Dyson's threefold way and the Wigner surmise

1. Premises and statement

I work in a complex Hilbert space of finite dimension d. Time reversal T is antiunitary: it is antilinear, and ⟨Tφ|Tψ⟩ = ⟨φ|ψ⟩*. I require that two reversals return every state to its own ray, so that T² = c·1 with |c| = 1. Evaluating T³ as T·T² and as T²·T gives c* = c, hence T² = +1 or T² = −1.

For one spin 1/2, T = −iσyK, where σx, σy, σz are the Pauli matrices and K is complex conjugation. This gives T² = −1, and for k such particles T² = (−1)^k. Since T² changes the ray of a superposition of even and odd k, my requirement confines me to one of these two superselection sectors.

I call a Hermitian operator H allowed if it commutes with T, and I impose no further symmetry. In the case "no T" every Hermitian H is allowed. In each case the allowed H form a real vector space, on which I use the Euclidean norm ‖H‖² = Tr H²/d.

The minimal Gaussian model lives on the smallest space in which an allowed H can have two distinct eigenvalues E₁ < E₂. Its probability density, with respect to the flat measure on the allowed H, is proportional to

exp(−‖H‖²/(2η²)),   (1)

where η is an energy. I write S = E₂ − E₁ for the spacing, p(S) for its density, and s = S/⟨S⟩ for the spacing in units of its mean.

The claim has two parts. First, for T² = +1, no T and T² = −1 the allowed H are Hermitian matrices with real, complex and quaternion entries, so that an off-diagonal entry has β = 1, 2 and 4 real components. In the last case every level is a doublet, and S is the distance between doublets. Second, the density of s in the minimal model is

β = 1:  P(s) = (π/2) s exp(−πs²/4),
β = 2:  P(s) = (32/π²) s² exp(−4s²/π),
β = 4:  P(s) = (2¹⁸/(3⁶π³)) s⁴ exp(−64s²/(9π)).   (2)

2. Route A: adapted bases and the volume of a shell

Step A1: the matrix entries.

With no T, any orthonormal basis makes H a complex Hermitian matrix, and β = 2.

For T² = +1, I take any nonzero ψ. The vector ψ + Tψ is fixed by T, and if it vanishes, iψ is fixed instead. I normalise the fixed vector with a real factor. Because T preserves orthogonality, it maps the orthogonal complement of this vector to itself, and I repeat the construction there. The outcome is an orthonormal basis with Tφⱼ = φⱼ. In it

⟨φᵢ|Hφⱼ⟩* = ⟨Tφᵢ|THφⱼ⟩ = ⟨φᵢ|Hφⱼ⟩,

so the allowed H are the real symmetric matrices, and β = 1.

For T² = −1, antiunitarity gives

⟨ψ|Tψ⟩ = ⟨T²ψ|Tψ⟩ = −⟨ψ|Tψ⟩,

so Tψ is orthogonal to ψ. If ψ is an eigenvector of H, then Tψ is another with the same energy, which is Kramers' theorem. The plane spanned by ψ and Tψ is invariant under T, and so is its complement. Repeating the construction, I obtain an orthonormal basis of pairs ψⱼ, Tψⱼ. On each pair T acts as JK, where J = −iσy has the rows (0, −1) and (1, 0).

I now cut H into 2×2 blocks q, one for each two pairs. Commutation with T reads Jq*J⁻¹ = q for every block. Any block can be written

q = q₀ − i(q₁σx + q₂σy + q₃σz)

with complex coefficients. The operation q → Jq*J⁻¹ reverses each Pauli matrix and reverses i, so it leaves 1, −iσx, −iσy and −iσz unchanged and conjugates the four coefficients. These must therefore be real. The matrices −iσx, −iσy, −iσz square to −1, and the product of the first two is the third, so they are Hamilton's quaternion units. Thus H is a quaternion matrix and β = 4. A diagonal block is Hermitian as well, which leaves a real multiple of the unit matrix.

Step A2: the two-level Hamiltonian.

The minimal dimension is d = 2 for β = 1 and 2, and d = 4 for β = 4. Two real diagonal entries and one off-diagonal entry make β + 2 real parameters. With τx, τy, τz the Pauli matrices acting on the level index, I write

H = x₀·1 + x₁γ₁ + … + xₘγₘ,  m = β + 1,   (3)

where the matrices γ are, in order,

β = 1:  τz, τx;
β = 2:  τz, τx, τy;
β = 4:  τz⊗1, τx⊗1, τy⊗σx, τy⊗σy, τy⊗σz.

For β = 4 the upper right block of (3) is x₂ − i(x₃σx + x₄σy + x₅σz), the general quaternion of step A1.

In each list the matrices are traceless, square to 1 and anticommute with one another. The cross terms therefore cancel in the square:

(H − x₀)² = ρ²·1,  ρ² = x₁² + … + xₘ².

Since H − x₀ is traceless, the eigenvalues are x₀ − ρ and x₀ + ρ, each occurring d/2 times. Hence

S = 2ρ,  ‖H‖² = x₀² + ρ².

A crossing of the two levels requires all β + 1 coordinates x₁, …, xₘ to vanish together.

Step A3: the distribution.

By (1) the coordinates are independent Gaussian variables of zero mean and variance η². The coordinate x₀ does not enter S and integrates out. In the remaining β + 1 dimensions, a shell of radius ρ and thickness dρ has a volume proportional to ρ^β dρ. With ρ = S/2 this gives

p(S) ∝ S^β exp(−S²/(8η²)).   (4)

The substitution y = S²/(8η²) turns each moment into Euler's gamma integral:

∫₀^∞ S^k exp(−S²/(8η²)) dS = (1/2)(8η²)^((k+1)/2) Γ((k+1)/2).

Dividing the case k = β + 1 by the case k = β gives

⟨S⟩ = √8 η Γ((β+2)/2)/Γ((β+1)/2).

When I put S = ⟨S⟩s and normalise, η cancels:

P(s) = a s^β exp(−bs²),
b = [Γ((β+2)/2)/Γ((β+1)/2)]²,
a = 2b^((β+1)/2)/Γ((β+1)/2).   (5)

The values needed are Γ(1) = Γ(2) = 1, Γ(3) = 2, Γ(3/2) = √π/2 and Γ(5/2) = 3√π/4. For β = 1, 2, 4 they give b = π/4, 4/π, 64/(9π) and a = π/2, 32/π², 2¹⁸/(3⁶π³). This is (2).

3. Route B: division algebras and diffusing levels

Step B1: three possible algebras.

I start again from section 1. Let 𝒜 be the set of all linear operators that commute with T, or of all linear operators if there is no T. It is closed under real linear combinations, products and adjoints, and its Hermitian elements are the allowed H.

I call a nonzero orthogonal projector e in 𝒜 minimal if it is not the sum of two nonzero orthogonal projectors in 𝒜. The spectral projectors of a Hermitian element are real polynomials in that element, so they belong to 𝒜. Splitting them as far as possible, I can write every allowed H as a real combination of mutually orthogonal minimal projectors.

For a minimal e, consider the real algebra D = e𝒜e, whose unit is e. Every Hermitian element of D is a real multiple of e, since otherwise its spectral projectors would split e. For any nonzero X in D, the product X†X is then a positive multiple of e, so X has an inverse in D. Thus D is a finite-dimensional associative division algebra over the reals. By Frobenius' theorem it is the real numbers, the complex numbers or the quaternions. On this route I define β as its real dimension, which is 1, 2 or 4.

Step B2: which algebra belongs to which case.

Let r be the rank of e. With no T, every projector of rank one lies in 𝒜, so r = 1, D is the complex numbers and β = 2.

With T, any operator X has a unique decomposition X = X₁ + iX₂ into two elements of 𝒜:

X₁ = (X + TXT⁻¹)/2,  X₂ = (X − TXT⁻¹)/(2i).

The complex r×r matrices on the range of e have real dimension 2r², and this decomposition assigns half of it to D. Hence β = r². Since 2 is not a square, either r = 1 and β = 1, or r = 2 and β = 4.

If T² = +1, the range of e contains a nonzero vector fixed by T, namely ψ + Tψ or iψ for a nonzero ψ in that range. The projector on this vector lies in 𝒜, so minimality forces r = 1. Conversely, r = 1 means Tψ = zψ with |z| = 1, and then T²ψ = z*zψ = ψ. Therefore T² = +1 gives the real numbers, and T² = −1 gives the quaternions with r = 2, that is, with doubly degenerate levels.

The same count shows that the block eᵢ𝒜eⱼ between two minimal projectors has real dimension β. For V in this block, V†V is a Hermitian element of eⱼ𝒜eⱼ and VV† one of eᵢ𝒜eᵢ. Their traces and the two ranks are equal, so

V†V = v²eⱼ,  VV† = v²eᵢ   (6)

with one real number v ≥ 0. After splitting the identity into minimal projectors, I can thus choose in each eⱼ𝒜e₁ an isometry uⱼ from the range of e₁ onto that of eⱼ. The entries uᵢ†Huⱼ lie in e₁𝒜e₁ and represent H as a Hermitian matrix over D. This proves the first part of the claim.

Step B3: a random walk that preserves the ensemble.

The minimal model has two minimal projectors, so d = 2r and H = E₁e₁ + E₂e₂. I let H move in an auxiliary dimensionless time t according to

δH = −H δt + W.

The noise W is an allowed operator, drawn afresh at each step. Its orthonormal coordinates are independent Gaussian variables of zero mean and variance 2η²δt. As δt → 0, each coordinate of H performs an Ornstein–Uhlenbeck process whose stationary law is a Gaussian of variance η². The ensemble (1) is therefore stationary, and p(S) must be a stationary density of the induced motion of S. Matrices with S = 0 are multiples of the identity and have probability zero in (1).

The law of W is the same in all orthonormal coordinates, so at each step I may resolve it along the current eigenprojectors:

W = ξ₁e₁ + ξ₂e₂ + V + V†,  V in e₁𝒜e₂.

From (6) and d = 2r I find ‖W‖² = (ξ₁² + ξ₂²)/2 + v². Thus ξ₁/√2 and ξ₂/√2 are orthonormal coordinates, and v² is the sum of the squares of β further ones. It follows that

⟨ξ₁²⟩ = ⟨ξ₂²⟩ = 4η²δt,  ⟨ξ₁ξ₂⟩ = 0,  ⟨v²⟩ = 2βη²δt.

For S > 0, second-order perturbation theory shifts the upper level by V†V/S and the lower one by −VV†/S. By (6) these shifts are v²/S and −v²/S, the same for both members of a doublet. Adding the first-order shifts gives

δS = −S δt + ξ₂ − ξ₁ + 2v²/S.

The omitted terms are of order δt^(3/2) or higher and drop out of the rates as δt → 0. The drift and the mean square step are

⟨δS⟩/δt = −S + 4βη²/S,  ⟨(δS)²⟩/δt = 8η².   (7)

Each real component of the coupling contributes 4η²/S to the repulsion.

Step B4: the stationary density.

The Fokker–Planck equation belonging to (7) is ∂p/∂t = −∂Φ/∂S, with the current

Φ = (−S + 4βη²/S)p − 4η² ∂p/∂S.

In a stationary state Φ is constant. For Φ = 0 the equation reads d(ln p)/dS = β/S − S/(4η²), and its solution is proportional to

w(S) = S^β exp(−S²/(8η²)).

For general Φ I put p = wg and obtain dg/dS = −Φ/(4η²w). By l'Hôpital's rule an antiderivative of 1/w behaves as 4η²/(Sw) at large S. A nonzero current would thus give p the tail −Φ/S, which cannot be normalised. Hence Φ = 0 and p ∝ w.

Step B5: the constants.

Rescaling S gives P(s) = a s^β exp(−bs²), with a and b still to be fixed. I define M(k) = ∫₀^∞ s^k exp(−bs²) ds. Integration by parts gives M(k+2) = (k+1)M(k)/(2b). Starting from M(0) = √π/(2√b) and M(1) = 1/(2b), I get

M(2) = √π/(4b^(3/2)),  M(3) = 1/(2b²),
M(4) = 3√π/(8b^(5/2)),  M(5) = 1/b³.

Unit norm and unit mean require M(β) = M(β+1) = 1/a. The three cases are

β = 1:  √b = √π/2,  a = 2b = π/2;
β = 2:  √b = 2/√π,  a = 2b² = 32/π²;
β = 4:  √b = 8/(3√π),  a = b³ = 2¹⁸/(3⁶π³).

This is (2) again.

Compared with β = 1, the cases β = 2 and β = 4 make both very small and very large spacings rarer, as the figure shows for the three densities (2), each with unit area and unit mean. The curves rise from zero as s, s² and s⁴, and the stronger repulsion gathers the spacings more closely around the mean. The standard deviation of s falls from 0.523 for β = 1 to 0.422 for β = 2 and 0.323 for β = 4.

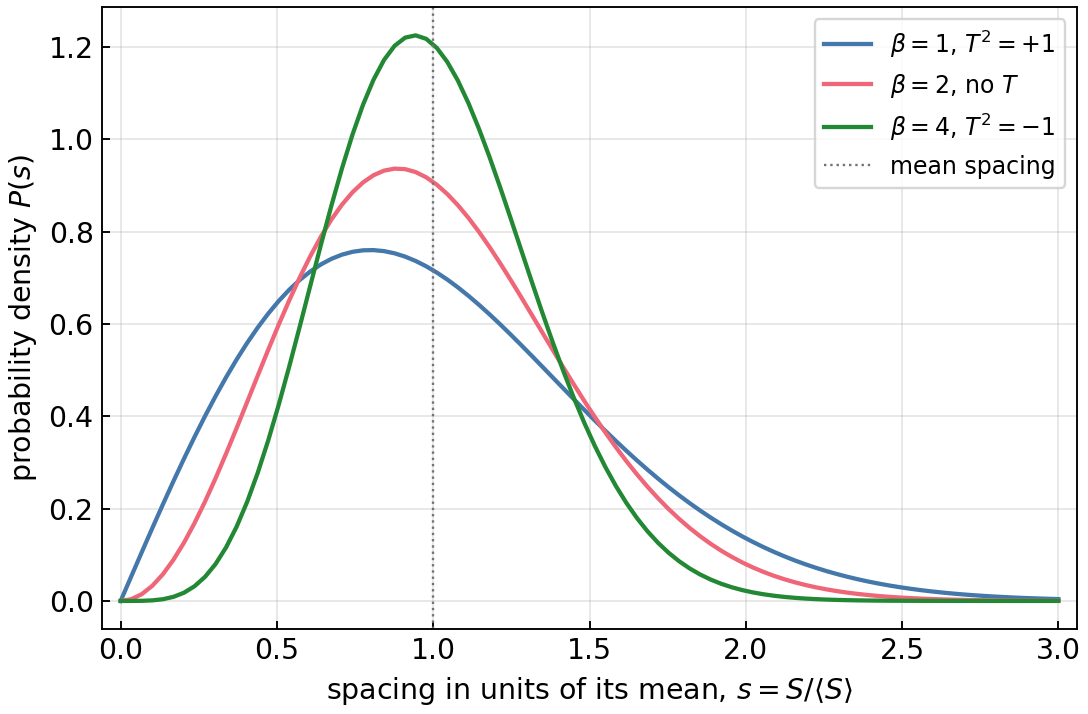

4. A nanoparticle with strong spin-orbit scattering

I model a gold nanoparticle embedded in a gate oxide as a box of independent electrons with the free-electron mass mₑ and an assumed density n = 6 × 10²⁸ m⁻³. The numbers below belong to this model. The box is irregular, so that it has no spatial symmetry, and its volume is that of a sphere of diameter L = 4 nm.

The electron number is N = πnL³/6 = 2000. I take the smoothed level density from the bulk free-electron gas, whose Fermi energy is EF = ħ²(3π²n)^(2/3)/(2mₑ) = 5.59 eV. At fixed volume EF ∝ N^(2/3), and each doublet holds two electrons, so the mean distance between doublets is

Δ = 2 dEF/dN = 4EF/(3N) = 3.71 meV.

As a further premise, I describe two neighbouring one-electron levels by the minimal model, with η chosen to reproduce their mean spacing.

Spin-orbit coupling is bilinear in momentum and spin. Both change sign under T, so the coupling is allowed, and T² = −1 for one electron. By strong spin-orbit scattering I mean that the spin-dependent coordinates x₃, x₄, x₅ in (3) have the same variance as x₁ and x₂. Then β = 4.

Without spin-orbit coupling, real orbitals give x₃ = x₄ = x₅ = 0 and H = (x₀ + x₁τz + x₂τx)⊗1. Spin rotation is now a further symmetry. The classification applies to the orbital factor, where time reversal is K with K² = +1, so β = 1.

I represent strong spin-orbit scattering together with a magnetic field strong enough to break T fully, so that no symmetry remains, by the ensemble with no T. The same number of states then forms single levels, with mean spacing Δ/2 and β = 2.

The recurrence for M(k) gives the variance of s as (β+1)/(2b) − 1. Integrating (5), I find that the probability of s < s₀ is

F(s₀) = γ((β+1)/2, bs₀²)/Γ((β+1)/2),

where γ( , ) is the lower incomplete gamma function. For s₀ = 0.25 the results are:

No spin-orbit coupling, β = 1: mean spacing 3.71 meV, standard deviation 1.94 meV, F = 4.79 %.
Strong spin-orbit scattering with T fully broken, β = 2: mean spacing 1.85 meV, standard deviation 0.782 meV, F = 1.61 %.
Strong spin-orbit scattering with T intact, β = 4: mean spacing 3.71 meV, standard deviation 1.20 meV, F = 0.205 %.

In this model, with T intact, strong spin-orbit scattering preserves the doublets and makes a spacing below 0.927 meV less probable by a factor of 23.

5. What each route assumes

Both routes assume a finite dimension, an antiunitary T with T² = ±1 or no T at all, and no further symmetry. The particle without spin-orbit coupling shows that the last premise is needed: its full time reversal has T² = −1, yet its spacings follow β = 1. The classification holds for any number of levels and uses no probability law. Formula (2) needs two more premises, the restriction to two levels and the weight (1).

Route A obtains the three classes by constructing bases, and it obtains the spacing from the identity (H − x₀)² = ρ²·1. That identity permits at most two distinct eigenvalues, so it is where the restriction to two levels enters. The Gaussian is first used in step A3. For a normalisable weight f(‖H‖²) the same shell argument gives

p(S) ∝ S^β ∫ f(x₀² + S²/4) dx₀,

with x₀ running over the real line. The power S^β at small S survives whenever this integral has a finite nonzero limit as S → 0. A weight that is constant for ‖H‖ < ρ₀ and zero outside gives p(S) ∝ S^β √(ρ₀² − S²/4) for S < 2ρ₀. The Gaussian factor in (2) therefore depends on the choice (1), while the exponent β counts the components of the coupling.

Route B obtains the three classes from Frobenius' theorem, without an explicit matrix for T. For the spacing it uses second-order perturbation theory at S > 0, the Fokker–Planck equation of a continuous Markov process, and the normalisability of p. The weight (1) enters through the isotropic noise and the linear restoring term, and the time t is a device of the proof that implies no physical motion. The restriction to two levels enters when (7) closes on S. A third level E₃, coupled to the other two with strengths v₁₃ and v₂₃, would add v₂₃²/(E₂ − E₃) − v₁₃²/(E₁ − E₃) to δS, and the drift would then depend on the position of that level as well as on S.